NONLOCAL BEAMS: THE CANTILEVER PARADOX, AND THE BUCKLING OF A ZnO NANOWIRE
Solution key

QUESTION

A straight uniform beam occupies 0 ≤ x ≤ L. Its bending moment M is related to its deflection w by one of two nonlocal laws with internal length l > 0:

differential law: M − l² M″ = −EI w″
integral law: M(x) = ∫₀ᴸ φ(x − s) EI χ(s) ds, with φ(x) = exp(−|x|/l)/(2l) and χ = −w″

(a) Find the tip deflection of a cantilever under a tip force from the differential law.
(b) Find the buckling load of a pinned column from the differential law.
(c) Show that the integral law implies the differential law together with two boundary conditions on M, and that these conditions are also sufficient.
(d) Decide whether the integral law can be satisfied in the problems of (a) and (b).
(e) Evaluate the results for a ZnO nanowire.

PREMISES AND CONVENTIONS

Slopes are small, the bending stiffness EI > 0 is constant, and w is twice continuously differentiable, so that χ is continuous and the beam has no kinks. Deflections and transverse forces are positive in the same direction. The sign of M is that of the local law M = EI χ = −EI w″. A prime denotes d/dx. The column keeps its length L under compression, and its thrust P > 0 keeps its direction.

(a) CANTILEVER, DIFFERENTIAL LAW

The beam is clamped at x = 0 and carries a force Q at x = L. Moment balance of the part between x and L gives

M(x) = −Q(L − x). (1)

The minus sign follows from the convention: a positive Q bends the beam towards positive w, so that w″ > 0 and χ < 0.

The moment (1) is linear in x, hence M″ = 0, and the term with l drops out of the differential law:

EI w″ = Q(L − x).

Two integrations with w(0) = w′(0) = 0 give

w(x) = Q(3Lx² − x³)/(6EI), w(L) = QL³/(3EI). (2)

The length l is absent: the differential law predicts no size effect here.

(b) PINNED COLUMN, DIFFERENTIAL LAW

The ends satisfy w = 0 and M = 0, and there is no transverse load. Moment balance of the whole column makes the transverse reactions vanish. The thrust P then acts at the section x with lever arm w(x), so that

M = P w. (3)

Now M″ = P w″, which does not vanish in a bent state. Inserting (3) into the differential law gives

(EI − P l²) w″ + P w = 0, w(0) = w(L) = 0. (4)

Three cases cover all P > 0.

• P l² = EI: equation (4) reads P w = 0, so w = 0.
• P l² > EI: the solutions are combinations of real exponentials, and a nonzero combination cannot vanish at two points. Hence w = 0.
• P l² < EI: with k² = P/(EI − P l²), the condition at x = 0 leaves w = A sin kx, and the condition at x = L requires kL = nπ with n = 1, 2, 3, … for a bent state.

Solving the definition of k² for P gives

P = EI k²/(1 + l²k²) = EI/(l² + 1/k²).

This increases with k, so the lowest load belongs to n = 1:

P_d = P_E/(1 + π²l²/L²), P_E = π²EI/L². (5)

The same law that left the cantilever unchanged thus lowers the buckling load. The difference lies in M″, which is zero in (1) and equal to P w″ in (3).

(c) WHAT THE INTEGRAL LAW IMPLIES

Split the integral at s = x, so that M = U + V with

U(x) = (EI/2l) ∫₀ˣ exp(−(x − s)/l) χ(s) ds,
V(x) = (EI/2l) ∫ₓᴸ exp(−(s − x)/l) χ(s) ds.

Differentiating the limits and the integrands gives

U′ = −U/l + EI χ/(2l), V′ = V/l − EI χ/(2l).

In the sum the terms with χ cancel:

M′ = (V − U)/l.

A second differentiation gives

M″ = (U + V)/l² − EI χ/l², that is, M − l²M″ = EI χ = −EI w″.

This is the differential law. The integral law says more, because U(0) = 0 and V(L) = 0. At x = 0 we have M = V and M′ = V/l; at x = L we have M = U and M′ = −U/l. Therefore

M′(0) = M(0)/l, M′(L) = −M(L)/l. (6)

These are the constitutive boundary conditions. They come from the kernel and the finite length, and no support condition was used.

Sufficiency. Take any twice continuously differentiable M, assign to it the curvature χ = (M − l²M″)/EI demanded by the differential law, and let N be the moment that the integral law returns for this χ. By the result just proved, N − l²N″ = M − l²M″. The difference N − M therefore solves the homogeneous equation:

N − M = a exp(−x/l) + b exp(−(L − x)/l).

Since N satisfies (6), inserting N = M + (N − M) into both conditions gives

−2a/l = −[M′(0) − M(0)/l], 2b/l = −[M′(L) + M(L)/l].

Hence

N(x) = M(x) + ½[l M′(0) − M(0)] exp(−x/l) − ½[l M′(L) + M(L)] exp(−(L − x)/l). (7)

The two exponentials are linearly independent, so N = M on the whole beam if and only if both conditions (6) hold. On a finite beam the integral law is equivalent to the differential law plus (6).

(d) CONFLICT WITH EQUILIBRIUM

Cantilever with tip force. From (1), M(L) = 0 and M′(L) = Q. The second condition in (6) demands Q = 0. For Q ≠ 0 the integral problem has no solution. The deflection (2) satisfies the differential law but not the integral law.

Cantilever with an added distributed load. Let q(x) be a continuous transverse load per unit length. Equilibrium fixes

M(x) = −Q(L − x) − ∫ₓᴸ q(s)(s − x) ds.

At the free end M(L) = 0 and M′(L) = Q, so again Q = 0 is required. At the clamp M′(0) = ∫₀ᴸ q ds and M(0) = −∫₀ᴸ q s ds, and the first condition in (6) becomes

∫₀ᴸ q(s)(l + s) ds = 0. (8)

Since l + s > 0, a load of one sign that is not identically zero violates (8). By the equivalence in (c), a solution exists if and only if Q = 0 and (8) holds. Equilibrium alone determines M in a cantilever, so no free constant remains with which to meet (6).

Any beam segment treated as a whole beam without transverse load or thrust. Here M = α + βx, and (6) gives β = α/l and β = −(α + βL)/l. Eliminating β yields α(2 + L/l) = 0, so α = β = 0. The integral law admits no nonzero linear moment, whatever the supports.

Pinned column. By (3), M(0) = P w(0) = 0, and the first condition in (6) then gives M′(0) = P w′(0) = 0. So w(0) = w′(0) = 0, while w also obeys the differential equation (4). If P l² ≠ EI, uniqueness of the initial-value problem gives w = 0; if P l² = EI, equation (4) itself gives w = 0. The straight state is the sole solution for every P > 0, and the integral law yields no buckling load. The load (5) belongs to the differential law without (6).

Resolution of the paradox. The differential law used alone is a different model from the integral law on a finite beam. Its cantilever solution without size effect and its buckling mode with one both violate (6). With (6) restored, the cantilever with a tip force has no solution and the column has no bent state.

(e) ZnO NANOWIRE

The model wire has a circular section of diameter d = 8 nm, length L = 100 nm and its axis along the c direction. The internal length l = 5 nm is an assumed parameter, so the size effect below is the model's. The stiffnesses are the compiled bulk values listed by Oses 2018: C11 = 207 GPa, C12 = 117.7 GPa, C13 = 106.1 GPa and C33 = 209.5 GPa.

Each fibre is taken to be in uniaxial stress along c. Zero lateral stress requires (C11 + C12) ε⊥ + C13 ε∥ = 0. Inserting ε⊥ into σ∥ = C33 ε∥ + 2C13 ε⊥ gives

E = σ∥/ε∥ = C33 − 2C13²/(C11 + C12) = 140 GPa.

With I = πd⁴/64 for the circular section,

EI = 2.82 × 10⁻²³ N m².

Differential law, cantilever: by (2) the tip stiffness is Q/w(L) = 3EI/L³ = 0.0845 N/m, independent of l.

Differential law, pinned column: the local load is P_E = 2.78 × 10⁻⁸ N. With π²l²/L² = 0.0247, equation (5) gives

P_d = 2.71 × 10⁻⁸ N,

a reduction of 2.4 percent.

Integral law: there is no buckling load to report. The conflict can be measured by inserting the mode M = M₀ sin(πx/L) into (7). At the pin x = 0 equilibrium requires zero moment, but the integral law returns

N(0) = (πl/2L)[1 + exp(−L/l)] M₀ = 0.0785 M₀,

which is 7.85 percent of the midspan moment M₀. This nonzero end moment shows that the mode behind P_d is not a solution of the integral law.

Where along the column does the integral law fail to return the moment of the buckling mode? The plot compares M = M₀ sin(πx/L) with the moment N from (7), both divided by M₀, for L = 100 nm and the internal lengths l = 5 nm and 20 nm. The mismatch is greatest at the two pins, where M vanishes and N does not, and for the larger l it is larger and reaches further into the column.

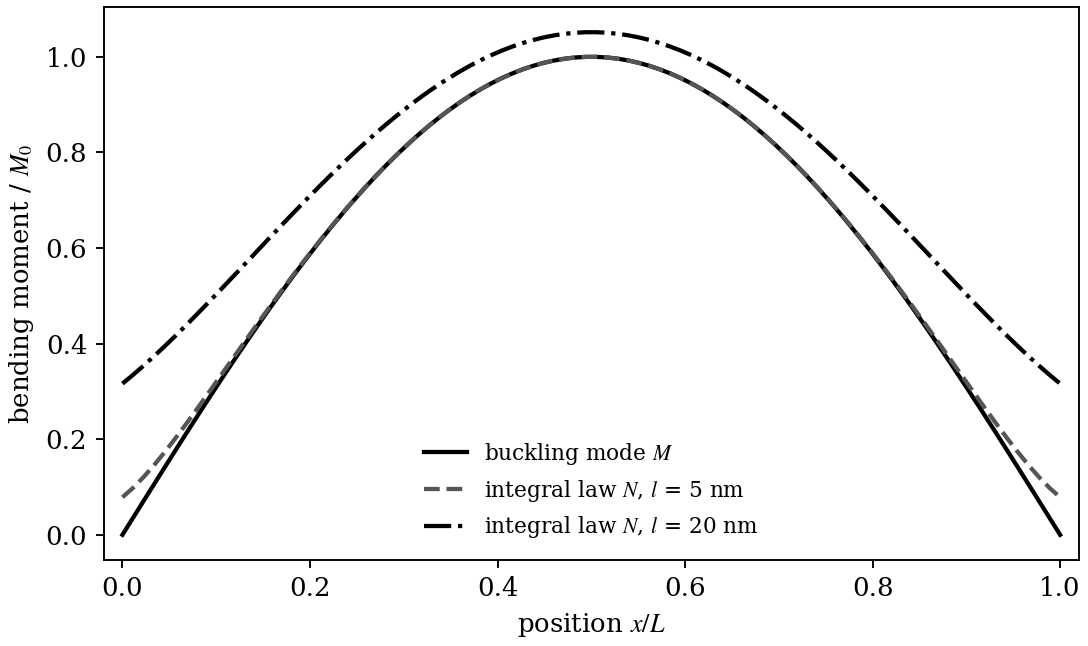

